Thermocapillary speed in a germanium floating zone

PROBLEM

A floating zone of molten germanium is hottest at its mid-plane and coldest where the melt meets the solid rod. The surface temperature falls by ΔT = 10 K over the distance L = 10 mm from the mid-plane to the solid. The zone radius is R = 5 mm.

The melt is a model liquid with these assumed properties:

• density ρ = 5500 kg/m³
• kinematic viscosity ν = 10⁻⁷ m²/s
• magnitude of the surface-tension slope γ_T = 10⁻⁴ N/(m K)

Surface tension σ falls as temperature rises, so dσ/dT = −γ_T.

(a) Derive the speed scale U of the surface flow and the thickness scale δ of the moving layer, and evaluate both.

(b) Let the surface temperature be T(x) = T_hot − ΔT (x/L)², with x measured along the surface from the mid-plane. Find the surface speed at x = L.

Premises: the flow is steady and laminar, with constant ρ and ν. The moving layer is thin compared with L and R, so the surface is treated as a plane. The gas exerts no shear. Buoyancy, magnetic forces and pressure gradients along the surface are left out, and so is the turning of the flow at the solid. Deep in the melt the velocity along the surface vanishes.

SOLUTION

Step 1. Which way does the surface move?

Pause and predict: does the surface liquid run towards the hot mid-plane or towards the cold solid?

Surface tension is larger where the melt is colder. The cold end therefore pulls harder, and the surface runs from the mid-plane towards the solid, in the direction of +x.

Let y be the depth below the surface, u the velocity along x and v the velocity along y. The pull per unit area, dσ/dx, must equal the viscous stress at the surface:

−ρν ∂u/∂y = dσ/dx = −γ_T dT/dx   at y = 0.

The minus sign on the left belongs to the choice of y: u decreases with depth, so −∂u/∂y is positive.

Step 2. Turn the stress balance into a relation between scales.

The velocity changes by about U over the depth δ, and the temperature falls by ΔT over the length L. With numerical coefficients set to 1,

ρνU/δ = γ_T ΔT/L.   (A)

Pause and predict: there are two unknowns, U and δ. What second balance fixes the thickness?

Step 3. Balance inertia with viscosity.

Along the surface, the momentum equation of the thin layer is

u ∂u/∂x + v ∂u/∂y = ν ∂²u/∂y².

The first term has the scale U²/L. Continuity gives v the scale Uδ/L, so the second term has the scale U²/L too. The viscous term has the scale νU/δ². Equating the two sides, again with coefficients set to 1, gives

U²/L = νU/δ², hence δ = √(νL/U).   (B)

A faster flow has a thinner layer, because the liquid spends less time L/U under the surface stress.

Step 4. Eliminate δ.

Pause and predict: will U grow in direct proportion to ΔT, or more slowly?

Insert (B) into (A):

ρν U^(3/2) / √(νL) = γ_T ΔT/L
U^(3/2) = γ_T ΔT √ν / (ρν √L)
U³ = (γ_T ΔT)² / (ρ² ν L).

The speed scale is therefore

U = [(γ_T ΔT)² / (ρ² ν L)]^(1/3).

It grows as ΔT^(2/3), more slowly than in direct proportion: a stronger pull also thins the layer, which raises the viscous resistance.

Check the units. Since 1 N/m = 1 kg/s², the bracket has the units

(kg²/s⁴) / [(kg²/m⁶)(m²/s)(m)] = m³/s³,

and its cube root is a speed in m/s.

Step 5. Insert the data.

The tension difference along the surface is

γ_T ΔT = 10⁻⁴ N/(m K) × 10 K = 0.00100 N/m.

Then

U³ = (0.00100 N/m)² / [(5500 kg/m³)² × 10⁻⁷ m²/s × 0.0100 m]
= 3.31 × 10⁻⁵ m³/s³,

so

U = 0.0321 m/s = 3.21 cm/s.

From (B),

δ = √(10⁻⁷ m²/s × 0.0100 m / 0.0321 m/s) = 0.177 mm.

This is less than a tenth of L and less than a tenth of R, which agrees with the premise of a thin layer.

Step 6. Find the coefficient for the given temperature profile.

The scale U leaves a numerical factor open. The profile in part (b) fixes it. Its surface pull is

dσ/dx = 2γ_T ΔT x/L²,

which grows in proportion to x.

Pause and predict: what simple dependence of u on x and y could match a pull proportional to x and fade with depth?

Try u = a x exp(−y/d), where a is a rate in 1/s and d is a length. Continuity, ∂u/∂x + ∂v/∂y = 0, with v = 0 at the surface gives

v = −a d [1 − exp(−y/d)].

The negative sign means that liquid rises towards the surface to feed the outward flow. Now insert both velocities into the momentum equation. The left side is

a²x exp(−2y/d) + a²x [1 − exp(−y/d)] exp(−y/d) = a²x exp(−y/d).

The right side is (νa/d²) x exp(−y/d). The two agree at every x and y if

d = √(ν/a).

The trial form thus solves the layer equation. The surface condition supplies a:

ρνa x/d = 2γ_T ΔT x/L².

Step 7. Obtain the speed at x = L.

Write U_L = aL for the surface speed there. Then d = √(νL/U_L), and the surface condition becomes

ρνU_L/d = 2γ_T ΔT/L.

Pause and predict: compare this with (A). By what factor does U_L differ from U?

The pull is doubled, and the speed varies as the pull to the power 2/3. Hence

U_L = 2^(2/3) U = 1.59 × 3.21 cm/s = 5.09 cm/s.

The decay depth is

d = √(νL/U_L) = 0.140 mm.

The flow is fastest at the surface and fades with depth, and at every depth the liquid moves twice as fast at x = L as at x = L/2. The curves show u against y at these two positions for ΔT = 10 K, L = 10 mm and the assumed melt properties. The vertical line marks the decay depth d, which is the same for both.

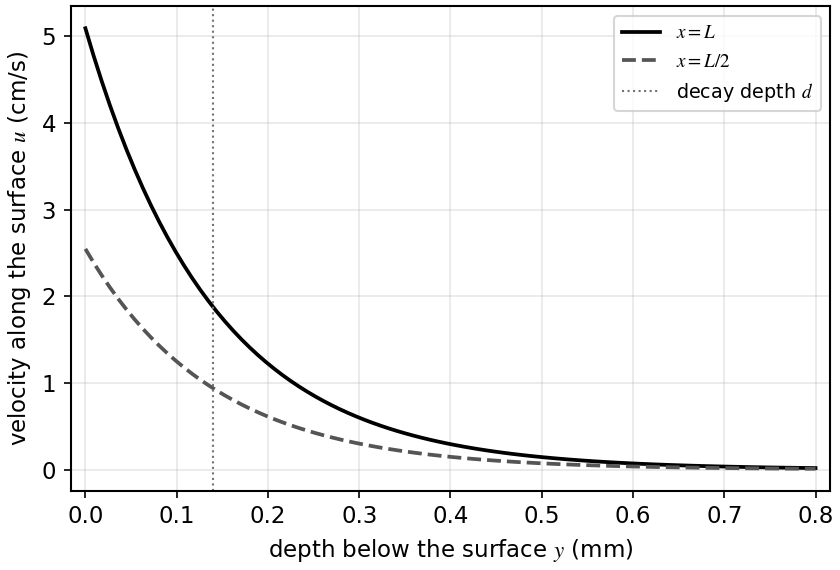

Step 8. Check the answer with a force balance.

Pause and predict: where does the momentum supplied by the surface pull go?

Take the layer between x = 0 and x = L. The total pull per unit width is the tension difference γ_T ΔT. No liquid crosses the mid-plane, and the liquid that enters from below carries no momentum along x. The pull must therefore equal the momentum flux leaving at x = L:

∫ ρu² dy = ρU_L² ∫ exp(−2y/d) dy = ρU_L² d/2,

with y running from 0 to ∞. With the numbers found above,

ρU_L² d/2 = 0.00100 kg/s² = 0.00100 N/m,

which equals γ_T ΔT from Step 5.

ANSWER

(a) U = [(γ_T ΔT)²/(ρ²νL)]^(1/3) = 3.21 cm/s, with δ = 0.177 mm.

(b) For the parabolic temperature profile, the surface speed at x = L is U_L = 2^(2/3) U = 5.09 cm/s.

Both speeds belong to the model melt with the assumed properties.

ONE LAST PREDICTION

Suppose ΔT becomes eight times as large while L and the melt properties stay fixed, and the premises still hold. What happens to U and δ?

The speed scale is multiplied by 8^(2/3) = 4. Since δ varies as U^(−1/2), the layer becomes half as thick.